# Equivalence of first and second quantisation

First quantisation describes $N$ identical particles by a wavefunction of $N$ coordinates and writes the Hamiltonian as a sum over particles and pairs. Second quantisation writes it with operators that add a particle to an orbital or remove one, in a formula that contains no $N$. We prove that the two descriptions give the same operators, once by integrating wavefunctions and once by operator algebra. The result then yields the first-order levels of a two-electron ion and of a model donor in a semiconductor.

## 1. Conventions and statement

**Statistics.** The coordinate $x=(\mathbf r,\sigma)$ holds position and spin, and $\int dx$ includes the spin sum. Set $\eta=+1$ for bosons and $\eta=-1$ for fermions, so that $\eta^2=1$. An $N$-particle wavefunction $\Psi_N(x_1,\dots,x_N)$ is square integrable and is multiplied by $\eta$ when two arguments are exchanged. Inner products are antilinear in their first entry. We write $[X,Y]=XY-YX$ and $[X,Y]_\eta=XY-\eta YX$.

**Fock space.** The $N$-particle wavefunctions form a space $\mathcal F_N$, with $\mathcal F_0$ the complex numbers. Fock space is the orthogonal direct sum of these spaces, so its vectors are lists $(\Psi_0,\Psi_1,\Psi_2,\dots)$. Our operators act on lists with finitely many nonzero entries.

**Orbitals.** Choose $M$ orthonormal one-particle functions $\varphi_i(x)$, with $M$ finite but arbitrary. One-particle functions $f,g$ lie in their span, and wavefunctions are linear combinations of their products. All orbital sums are therefore finite; Section 4 treats the limit of a complete basis. The letters $i,j,k,l,m,n$ label orbitals, while $p,q$ label particles or positions in a list.

**Matrix elements.** Let $h$ be a one-particle operator and $v(x,y)=v(y,x)$ a pair interaction. Their matrix elements, taken to be finite, are $h_{ij}=\langle\varphi_i|h|\varphi_j\rangle$ and

$$v_{ijkl}\equiv\langle ij|v|kl\rangle=\iint dx\,dy\;\varphi_i^*(x)\varphi_j^*(y)\,v(x,y)\,\varphi_k(x)\varphi_l(y). \tag{1}$$

The symmetry of $v$ gives $v_{ijkl}=v_{jilk}$. Operators are understood as restricted to the span of the orbitals:

$$h\varphi_j=\sum_i h_{ij}\varphi_i,\qquad v\,\varphi_k(x)\varphi_l(y)=\sum_{ij}v_{ijkl}\,\varphi_i(x)\varphi_j(y). \tag{2}$$

This restriction drops components orthogonal to the span, so it leaves matrix elements between states in the span unchanged. The symbol $h(p)$ means $h$ acting on argument $p$, and $v(p,q)$ means $v$ acting on arguments $p$ and $q$.

**The annihilator.** The field operator $\psi(x)$ gives zero on $\mathcal F_0$. On $\mathcal F_N$ it fixes the first argument at $x$ and leaves a function of the other $N-1$:

$$(\psi(x)\Psi)_{N-1}(x_2,\dots,x_N)=\sqrt N\;\Psi_N(x,x_2,\dots,x_N). \tag{3}$$

The annihilator of an orbital $f$ is $a(f)=\int dx\,f^*(x)\psi(x)$, and its adjoint $a^\dagger(f)$ is the creator. With $a_i=a(\varphi_i)$, define for any one-particle operator $A$, and for the interaction,

$$d\Gamma(A)=\sum_{ij}A_{ij}\,a_i^\dagger a_j,\qquad V=\frac12\sum_{ijkl}v_{ijkl}\,a_i^\dagger a_j^\dagger a_la_k. \tag{4}$$

Here $d\Gamma$ is a single symbol, read as "the second quantisation of".

**The result.** For both statistics and for each $N$,

$$d\Gamma(h)\big|_{\mathcal F_N}=\sum_{p=1}^N h(p), \tag{I}$$

$$V\big|_{\mathcal F_N}=\sum_{p<q}v(p,q), \tag{II}$$

$$[d\Gamma(A),d\Gamma(B)]=d\Gamma([A,B]). \tag{III}$$

Both sides of (I) vanish for $N=0$, and both sides of (II) vanish for $N<2$, so the proofs concern the remaining cases.

## 2. First derivation: integrating wavefunctions

This route takes (3) as a definition and compares matrix elements. It proves (I) to (III) without using commutation relations between creators and annihilators.

### Step 1: one annihilator extracts an expansion coefficient

Let $\Psi$ belong to $\mathcal F_N$ and abbreviate $X=(x_2,\dots,x_N)$. By (3),

$$(a_j\Psi)(X)=\sqrt N\int dx\;\varphi_j^*(x)\,\Psi(x,X).$$

The integral is the coefficient of $\varphi_j$ when $\Psi$ is expanded in its first argument. Summing that expansion gives

$$\Psi(x,X)=\frac1{\sqrt N}\sum_j\varphi_j(x)\,(a_j\Psi)(X). \tag{5}$$

### Step 2: the one-particle sum

Take a second state $\Phi$ in $\mathcal F_N$ and insert (5) for both states in the matrix element of $h(1)$. The integral over $x$ gives $h_{ij}$, and the integral over $X$ is the inner product in $\mathcal F_{N-1}$:

$$\langle\Phi|h(1)|\Psi\rangle=\frac1N\sum_{ij}h_{ij}\,\langle a_i\Phi|a_j\Psi\rangle=\frac1N\langle\Phi|d\Gamma(h)|\Psi\rangle. \tag{6}$$

The last equality uses the definition of the adjoint.

Now consider the matrix element of $h(p)$ and exchange the names of the integration variables $x_1$ and $x_p$. Restoring the order of the arguments costs a factor $\eta$ in $\Phi^*$ and another in $\Psi$. Their product is one, so each $h(p)$ has the same matrix element as $h(1)$. Hence

$$\Big\langle\Phi\Big|\sum_p h(p)\Big|\Psi\Big\rangle=N\langle\Phi|h(1)|\Psi\rangle=\langle\Phi|d\Gamma(h)|\Psi\rangle.$$

The sum over particles is unchanged by relabelling them, so it maps $\mathcal F_N$ into itself. So does $d\Gamma(h)$, which removes one particle and adds one. Two operators on $\mathcal F_N$ with equal matrix elements are equal, which proves (I). The two factors $\sqrt N$, one from each state, have counted the $N$ particles.

### Step 3: the pair sum

Apply (3) twice and abbreviate $Y=(x_3,\dots,x_N)$. The operator that acts first, $a_k$, takes the first argument, and $a_l$ takes the second:

$$(a_la_k\Psi)(Y)=\sqrt{N(N-1)}\iint dx\,dy\;\varphi_k^*(x)\varphi_l^*(y)\,\Psi(x,y,Y). \tag{7}$$

This is again an expansion coefficient, now in two arguments:

$$\Psi(x,y,Y)=\frac1{\sqrt{N(N-1)}}\sum_{kl}\varphi_k(x)\varphi_l(y)\,(a_la_k\Psi)(Y).$$

Expand $\Phi$ in the same way with indices $i,j$. The integrals over $x$ and $y$ then give (1). Since the adjoint of $a_ja_i$ is $a_i^\dagger a_j^\dagger$,

$$\langle\Phi|v(1,2)|\Psi\rangle=\frac{\sum_{ijkl}v_{ijkl}\,\langle a_ja_i\Phi|a_la_k\Psi\rangle}{N(N-1)}=\frac{2\,\langle\Phi|V|\Psi\rangle}{N(N-1)}. \tag{8}$$

The relabelling argument of Step 2 shows that all $N(N-1)/2$ pairs have the same matrix element. Multiplying (8) by this number gives

$$\Big\langle\Phi\Big|\sum_{p<q}v(p,q)\Big|\Psi\Big\rangle=\langle\Phi|V|\Psi\rangle.$$

Because $v$ is symmetric, the pair sum maps $\mathcal F_N$ into itself, and (II) follows. The factor $1/2$ in (4) converts the $N(N-1)$ ordered pairs into unordered pairs.

### Step 4: the commutator

Operators that act on different arguments commute, so $[A(p),B(q)]=0$ for $p\ne q$. On $\mathcal F_N$, result (I) therefore gives

$$[d\Gamma(A),d\Gamma(B)]=\sum_{p,q}[A(p),B(q)]=\sum_p[A,B](p)=d\Gamma([A,B]).$$

This holds for each $N$, which proves (III).

### Step 5: the commutation relations follow

For $\Psi$ in $\mathcal F_N$ the creator acts as

$$(a^\dagger(g)\Psi)(x_1,\dots,x_{N+1})=\frac1{\sqrt{N+1}}\sum_{p=1}^{N+1}\eta^{p-1}g(x_p)\,\Psi(x_1,\dots,\widehat{x_p},\dots,x_{N+1}), \tag{9}$$

where a hat marks an omitted entry. To verify this, note first that exchanging two neighbouring arguments multiplies the right side by $\eta$, so it lies in $\mathcal F_{N+1}$. Next take its inner product with any $\Phi$ in $\mathcal F_{N+1}$. Moving $x_p$ to the front of $\Phi$ cancels the factor $\eta^{p-1}$, so the $N+1$ terms are equal. They add up to $\langle a(g)\Phi|\Psi\rangle$, as the adjoint requires.

Apply $a(f)$ to (9). The term with $g$ in the first argument separates from the others:

$$(a(f)a^\dagger(g)\Psi)(x_1,\dots,x_N)=\langle f|g\rangle\Psi+\sum_{p=1}^N\eta^{p}g(x_p)\int dx\,f^*(x)\,\Psi(x,x_1,\dots,\widehat{x_p},\dots,x_N).$$

By (3) and (9), the sum equals $\eta\,a^\dagger(g)a(f)\Psi$. Also, exchanging $x$ and $y$ in (7) gives $a_la_k=\eta\,a_ka_l$. Together with the adjoint of this last relation we have

$$[a_i,a_j^\dagger]_\eta=\delta_{ij},\qquad[a_i,a_j]_\eta=0,\qquad[a_i^\dagger,a_j^\dagger]_\eta=0. \tag{10}$$

One consequence is that writing $a_ka_l$ in place of $a_la_k$ in (4) would reverse the sign of the interaction for fermions.

## 3. Second derivation: operator algebra

This route uses neither (3) nor any result of Section 2. It starts from three premises:

1. Operators $a_i$ and their adjoints $a_i^\dagger$ on an inner-product space obey the relations (10), now taken as postulates.
2. There is a normalised vacuum $|0\rangle$ with $a_i|0\rangle=0$ for all $i$.
3. Products of creators acting on the vacuum span the space.

Set $a^\dagger(f)=\sum_i\langle\varphi_i|f\rangle a_i^\dagger$, so that $[a(g),a^\dagger(f)]_\eta=\langle g|f\rangle$. Define $d\Gamma(A)$ and $V$ by (4), and write

$$|f_1\dots f_N\rangle=a^\dagger(f_1)\cdots a^\dagger(f_N)|0\rangle.$$

The method is to move each operator to the right until it meets the vacuum, collecting the terms left behind on the way.

### Step 1: identify the states with wavefunctions

Move $a(g)$ through the creators. Each one passed contributes a factor $\eta$, and each encounter leaves an overlap:

$$a(g)|f_1\dots f_N\rangle=\sum_{p=1}^N\eta^{p-1}\langle g|f_p\rangle\,|f_1\dots\widehat{f_p}\dots f_N\rangle. \tag{11}$$

As before, the hat marks an omitted entry. Set $g=g_1$ and take the inner product with $|g_2\dots g_N\rangle$. The resulting recursion is the first-row expansion of the determinant of the overlaps $\langle g_p|f_q\rangle$ for fermions. For bosons it is the expansion of the permanent, which is the same sum with all signs positive. Induction from $\langle0|0\rangle=1$ gives

$$\langle g_1\dots g_N|f_1\dots f_N\rangle=\sum_P\eta^P\prod_{p=1}^N\langle g_p|f_{P(p)}\rangle. \tag{12}$$

The sum runs over permutations, with $\eta^P=1$ for even ones and $\eta^P=\eta$ for odd ones. States with different $N$ are orthogonal, because a surplus annihilator reaches the vacuum.

Compare these states with the wavefunctions

$$F[f_1\dots f_N](x_1,\dots,x_N)=\frac1{\sqrt{N!}}\sum_P\eta^P\prod_{p=1}^N f_{P(p)}(x_p), \tag{13}$$

which for fermions are Slater determinants. The inner product of two such functions is a double sum over permutations, divided by $N!$. Each term is fixed by the relative permutation, and each relative permutation occurs $N!$ times. The inner product is therefore the right side of (12).

It follows that the linear map

$$U|f_1\dots f_N\rangle=F[f_1\dots f_N]$$

preserves inner products. It is well defined, because a combination of zero norm goes to a combination of zero norm, and by premise 3 it is defined on the whole space. It reaches all of $\mathcal F_N$, because a wavefunction is a combination of orbital products and equals its own symmetrised (bosons) or antisymmetrised (fermions) form. Thus $U$ is a unitary identification of the two descriptions for each $N$.

### Step 2: the one-particle sum

Two uses of (10) give

$$a_i^\dagger a_ja_k^\dagger=\delta_{jk}\,a_i^\dagger+\eta\,a_i^\dagger a_k^\dagger a_j=\delta_{jk}\,a_i^\dagger+\eta^2a_k^\dagger a_i^\dagger a_j.$$

Since $\eta^2=1$, this is an ordinary commutator for both statistics. With its adjoint, after renaming indices, it reads

$$[a_i^\dagger a_j,a_k^\dagger]=\delta_{jk}\,a_i^\dagger,\qquad[a_i^\dagger a_j,a_l]=-\delta_{il}\,a_j. \tag{14}$$

Multiplying the first relation by $A_{ij}\langle\varphi_k|f\rangle$ and summing gives $[d\Gamma(A),a^\dagger(f)]=a^\dagger(Af)$. Move $d\Gamma(A)$ through a string of creators and use $d\Gamma(A)|0\rangle=0$:

$$d\Gamma(A)|f_1\dots f_N\rangle=\sum_{p=1}^N|f_1\dots(Af_p)\dots f_N\rangle. \tag{15}$$

On the wavefunction side, each product in (13) contains each $f_p$ once. The operator $\sum_qA(q)$ visits each argument once, so it replaces each $f_p$ in turn by $Af_p$. The outcome is $\sum_pF[f_1\dots(Af_p)\dots f_N]$, which is the image of (15) under $U$. Hence $U\,d\Gamma(A)\,U^{-1}=\sum_qA(q)$ on $\mathcal F_N$, and this is (I).

### Step 3: the pair sum

A product of two creators commutes with a third creator, since passing it costs $\eta^2$. For two annihilators, (10) gives

$$[a_la_k,a_m^\dagger]=\delta_{km}\,a_l+\eta\,\delta_{lm}\,a_k.$$

The commutator of $V$ with a creator therefore has two parts:

$$[V,a_m^\dagger]=\frac12\sum_{ijl}v_{ijml}\,a_i^\dagger a_j^\dagger a_l+\frac\eta2\sum_{ijk}v_{ijkm}\,a_i^\dagger a_j^\dagger a_k.$$

In the second part, exchange the names $i$ and $j$ and rename $k$ as $l$. The relations $v_{jilm}=v_{ijml}$ and $\eta\,a_j^\dagger a_i^\dagger=a_i^\dagger a_j^\dagger$ make it equal to the first part. The factor $1/2$ cancels:

$$W_m\equiv[V,a_m^\dagger]=\sum_{ijl}v_{ijml}\,a_i^\dagger a_j^\dagger a_l. \tag{16}$$

One more use of (10) moves $W_m$ past a creator:

$$W_ma_n^\dagger=\eta\,a_n^\dagger W_m+\sum_{ij}v_{ijmn}\,a_i^\dagger a_j^\dagger. \tag{17}$$

Both $V$ and $W_m$ give zero on the vacuum. Now apply $V$ to the state $|m_1\dots m_N\rangle$, in which $m_p$ stands for the orbital $\varphi_{m_p}$.

By (16), moving $V$ to the right leaves one term for each position $p$, with $W_{m_p}$ in place of that creator. By (17), moving $W_{m_p}$ onward leaves one term for each later position $q$. On the way it passes $q-p-1$ creators and collects the factor $\eta^{q-p-1}$. The new pair $a_i^\dagger a_j^\dagger$ then stands where the creator of $m_q$ stood. Returning $a_i^\dagger$ to position $p$ passes the same creators and collects the same factor again, so the signs cancel:

$$V|m_1\dots m_N\rangle=\sum_{p<q}\sum_{ij}v_{ijm_pm_q}\,|m_1\dots i\dots j\dots m_N\rangle, \tag{18}$$

with $i$ at position $p$ and $j$ at position $q$.

On the wavefunction side, each product in (13) places each pair of listed orbitals on one pair of arguments. The pair sum visits that pair of arguments once. By (2) it replaces the orbitals $m_p,m_q$ by $i,j$ with weight $v_{ijm_pm_q}$, and the symmetry of $v$ makes this weight independent of which argument comes first. The outcome is the image of (18) under $U$, which proves (II).

### Step 4: the commutator

The product rule $[X,YZ]=[X,Y]Z+Y[X,Z]$ and (14) give

$$[a_i^\dagger a_j,a_k^\dagger a_l]=\delta_{jk}\,a_i^\dagger a_l-\delta_{il}\,a_k^\dagger a_j.$$

Multiply by $A_{ij}B_{kl}$ and sum. The Kronecker deltas form matrix products:

$$[d\Gamma(A),d\Gamma(B)]=\sum_{il}(AB)_{il}\,a_i^\dagger a_l-\sum_{kj}(BA)_{kj}\,a_k^\dagger a_j=d\Gamma([A,B]).$$

This proves (III) without reference to any state.

### Step 5: the action of the annihilator follows

Sort the terms of (13) by the orbital that carries the first argument. Bringing $f_p$ to the front takes $p-1$ exchanges, and $\sqrt{N!}=\sqrt N\sqrt{(N-1)!}$, so

$$F[f_1\dots f_N](x,x_2,\dots,x_N)=\frac1{\sqrt N}\sum_p\eta^{p-1}f_p(x)\,F[f_1\dots\widehat{f_p}\dots f_N](x_2,\dots,x_N).$$

Multiply by $\sqrt N\,g^*(x)$ and integrate over $x$. The right side becomes the image of (11) under $U$. Thus $\psi(x)=\sum_i\varphi_i(x)\,Ua_iU^{-1}$ acts as in (3), including the factor $\sqrt N$.

## 4. What each route assumes

| Item | Wavefunction route | Algebraic route |
|---|---|---|
| Starting point | Exchange symmetry and definition (3) | Relations (10) and a vacuum that generates the space |
| Action (3) | Assumed | Derived |
| Relations (10) | Derived | Assumed |
| Role of the factor $1/2$ in $V$ | Counts unordered pairs | Cancels two equal terms in (16) |
| Why $\eta$ drops out | One factor from each of two wavefunctions | Factors arise in pairs when operators are moved |
| Basis of (III) | Result (I) | Relations (10), without a vacuum |

Each route derives the defining relation of the other. The algebraic route needs premise 3 to identify the spaces. Without it, two orthogonal copies of Fock space would satisfy premises 1 and 2 while containing each state twice.

**Shared premises.** Both routes use orthonormal orbitals: the first in the expansion (5), the second in the $\delta_{ij}$ of (10). Both use a symmetric pair interaction with finite matrix elements. Neither requires $A$ or $B$ to be Hermitian, the orbitals to be eigenfunctions of $h$, or the interaction to be weak.

**Restricted operators.** In (III), $[A,B]$ is the commutator of the $M\times M$ matrices. Let $\Pi$ project onto the span of the orbitals. For operators given on a larger space, inserting $1=\Pi+(1-\Pi)$ between the factors gives

$$\Pi[A,B]\Pi-[\Pi A\Pi,\Pi B\Pi]=\Pi A(1-\Pi)B\Pi-\Pi B(1-\Pi)A\Pi.$$

Restricting and commuting can therefore be done in either order when $A$ and $B$ both map the span into itself.

**A complete basis.** Let $M$ grow through a complete orthonormal set, so that the projection of each wavefunction converges to that wavefunction. If $h$, $v$, $A$ and $B$ are bounded, their restrictions are bounded uniformly in $M$ and converge on each state of fixed $N$, as do their products. Results (I) to (III) then hold with the infinite sums defined by this limit. For unbounded operators, such as kinetic and Coulomb energy, we use (I) and (II) as equalities of matrix elements between states built from finitely many orbitals.

## 5. The two-electron ion in first order

### The model

Two electrons of mass $m^*$ move around a fixed point charge $+Ze$ in a uniform medium of relative permittivity $\kappa$. The Hamiltonian is nonrelativistic and independent of spin. The choice $m^*=m_e$, $\kappa=1$ describes an ion in vacuum. Other values describe a model donor below a single isotropic, parabolic conduction band. Lengths and energies are measured in

$$a^*=a_0\,\kappa\,\frac{m_e}{m^*},\qquad E^*=\frac{E_h}{\kappa^2}\,\frac{m^*}{m_e},$$

where $a_0$ is the Bohr radius and $E_h$ the Hartree energy. In these units

$$h=-\frac12\nabla^2-\frac Zr,\qquad v=\frac1{|\mathbf r-\mathbf r'|}.$$

The zero of energy has both electrons at rest, far from the centre and from each other. We take $d\Gamma(h)$ as the unperturbed Hamiltonian and $V$ as the perturbation, with $\eta=-1$.

The hydrogenic 1s and 2s orbitals, labelled 1 and 2, have energies $-Z^2/2$ and $-Z^2/8$. With $u=Zr$ their spatial parts are $Z^{3/2}R_{1,2}(u)/\sqrt{4\pi}$, where

$$R_1=2e^{-u},\qquad R_2=\frac{(2-u)\,e^{-u/2}}{\sqrt8}.$$

Including spin gives $M=4$. By (15), the ground state $|1{\uparrow},1{\downarrow}\rangle$ has unperturbed energy $-Z^2$, and the four 1s2s states have $-5Z^2/8$. The 1s2p states share the latter energy, but they are odd under inversion of both positions, whereas the 1s2s states are even. Since $v$ is unchanged by this inversion, it does not couple the two sets. Degenerate first-order perturbation theory for the 1s2s states thus reduces to diagonalising $V$ among those four.

### The matrix elements

For two fermions, (18) and (12) give a direct term minus an exchange term:

$$\langle mn|V|kl\rangle=v_{mnkl}-v_{mnlk}. \tag{19}$$

Because $v$ does not act on spin, $v_{ijkl}$ vanishes unless $i$ has the spin of $k$ and $j$ has the spin of $l$.

The angular average of $1/|\mathbf r-\mathbf r'|$ is $1/\max(r,r')$. For s orbitals, each integral is therefore found from the potential of a radial density $\rho$:

$$w[\rho](u)=\frac1u\int_0^u t^2\rho(t)\,dt+\int_u^\infty t\,\rho(t)\,dt.$$

Integration by parts gives the two potentials needed:

$$w[R_1^2]=\frac1u-\Big(1+\frac1u\Big)e^{-2u},\qquad w[R_1R_2]=\frac{2\sqrt2}{27}\,(3u+2)\,e^{-3u/2}.$$

With $\int_0^\infty u^ne^{-bu}\,du=n!/b^{n+1}$, the direct integrals $J_{11}$ and $J_{12}$ and the exchange integral $K$ are

$$J_{11}=Z\int_0^\infty u^2R_1^2\,w[R_1^2]\,du=Z\Big(1-\frac18-\frac14\Big)=\frac58Z,$$

$$J_{12}=Z\int_0^\infty u^2R_2^2\,w[R_1^2]\,du=\frac Z4-\frac Z8\int_0^\infty(u^4-3u^3+4u)\,e^{-3u}\,du=\frac{17}{81}Z,$$

$$K=Z\int_0^\infty u^2R_1R_2\,w[R_1R_2]\,du=\frac{2Z}{27}\int_0^\infty u^2(4+4u-3u^2)\,e^{-3u}\,du=\frac{16}{729}Z.$$

### The ground state

The two spins are opposite, so the exchange term in (19) vanishes and the shift is $J_{11}$. To first order,

$$E_{\rm G}=-Z^2+\frac58Z. \tag{20}$$

In first quantisation, (13) gives the product of two spatial 1s functions and a normalised antisymmetric spin function. The expectation value of $v(1,2)$ in that state is the same integral $J_{11}$, as (II) requires.

Removing one electron leaves the energy $-Z^2/2$, so the first-order removal energy is

$$E_{\rm rem}=\frac{Z^2}2-\frac58Z.$$

Expression (20) is the expectation value of the full Hamiltonian in a normalised state. By the Rayleigh–Ritz principle it is an upper bound on the model's ground energy. Hence $E_{\rm rem}$ is a lower bound on the model's removal energy, and the second electron is bound for $Z>5/4$.

### The 1s2s states

In the basis $|1{\uparrow},2{\uparrow}\rangle$, $|1{\uparrow},2{\downarrow}\rangle$, $|1{\downarrow},2{\uparrow}\rangle$, $|1{\downarrow},2{\downarrow}\rangle$, equation (19) gives the matrix of $V$ as

$$\begin{pmatrix}J_{12}-K&0&0&0\\0&J_{12}&-K&0\\0&-K&J_{12}&0\\0&0&0&J_{12}-K\end{pmatrix}.$$

The first state, the last state and the sum of the middle two have eigenvalue $J_{12}-K$. The difference of the middle two has eigenvalue $J_{12}+K$.

Result (III) explains the threefold level. Let $s_x,s_y,s_z$ be the one-electron spin operators in units of $\hbar$, which map our four orbitals into their own span, and set $S_\alpha=d\Gamma(s_\alpha)$. Then

$$[S_x,S_y]=iS_z\ \ \text{(and cyclically)},\qquad[d\Gamma(h),S_\alpha]=d\Gamma([h,s_\alpha])=0.$$

By (I) and (II), $V$ commutes with $S_\alpha$ as well, so the levels form multiplets of total spin. For the lowering operator $S_-=S_x-iS_y$, equation (15) gives

$$S_-|1{\uparrow},2{\uparrow}\rangle=|1{\downarrow},2{\uparrow}\rangle+|1{\uparrow},2{\downarrow}\rangle.$$

The sum is therefore the middle member of a spin triplet. The difference has $S_z=0$ and is sent to zero by $S_-$, so it is a singlet. The first-order energies are

$$E_{\rm T}=-\frac58Z^2+\Big(\frac{17}{81}-\frac{16}{729}\Big)Z,\qquad E_{\rm S}=-\frac58Z^2+\Big(\frac{17}{81}+\frac{16}{729}\Big)Z. \tag{21}$$

### Numbers

For Li⁺ in vacuum, $Z$ = 3 and $E^*$ = 27.21 eV. For a model double donor, take $Z$ = 2 with an assumed mass ratio $m^*/m_e$ = 0.3 and an assumed permittivity $\kappa$ = 12. These give $a^*$ = 2.12 nm and $E^*$ = 56.7 meV. The table evaluates (20) and (21), and the donor column belongs to the model with these assumed parameters.

| Quantity | Li⁺ (eV) | Model donor (meV) |
|---|---|---|
| Unperturbed ground energy | -244.9 | -226.8 |
| First-order shift $J_{11}$ | 51.0 | 70.9 |
| Ground energy $E_{\rm G}$ | -193.9 | -155.9 |
| Removal energy $E_{\rm rem}$ | 71.4 | 42.5 |
| 1s2s triplet $E_{\rm T}$ | -137.7 | -120.4 |
| 1s2s singlet $E_{\rm S}$ | -134.1 | -115.4 |
| Splitting $E_{\rm S}-E_{\rm T}$ | 3.58 | 4.98 |

In both columns the triplet lies below the singlet by twice the exchange integral, $E_{\rm S}-E_{\rm T}=\frac{32}{729}ZE^*$. In first quantisation this splitting comes from the antisymmetry of the wavefunction (13). In second quantisation it comes from the sign $\eta=-1$ in (10), and by (II) the two give the same value.

The ground level is the first to fall below the threshold for removing one electron as $Z$ grows, crossing it at $Z=5/4$, while the triplet follows at $Z$ = 1.50 and the singlet at $Z$ = 1.85. The figure shows the first-order energies (20) and (21) divided by $Z^2E^*$, with $Z$ treated as continuous, so that the threshold lies at $-1/2$ and the same curves serve for the ion and the donor. On this scale the interaction shifts and the singlet–triplet splitting decrease as $1/Z$, and the levels tend to their unperturbed values $-1$ and $-5/8$.

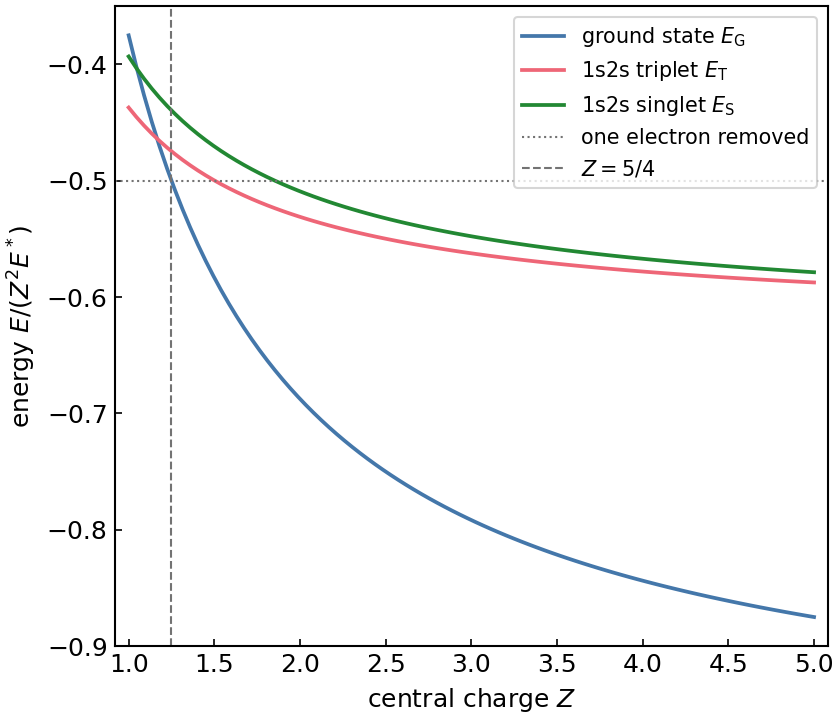

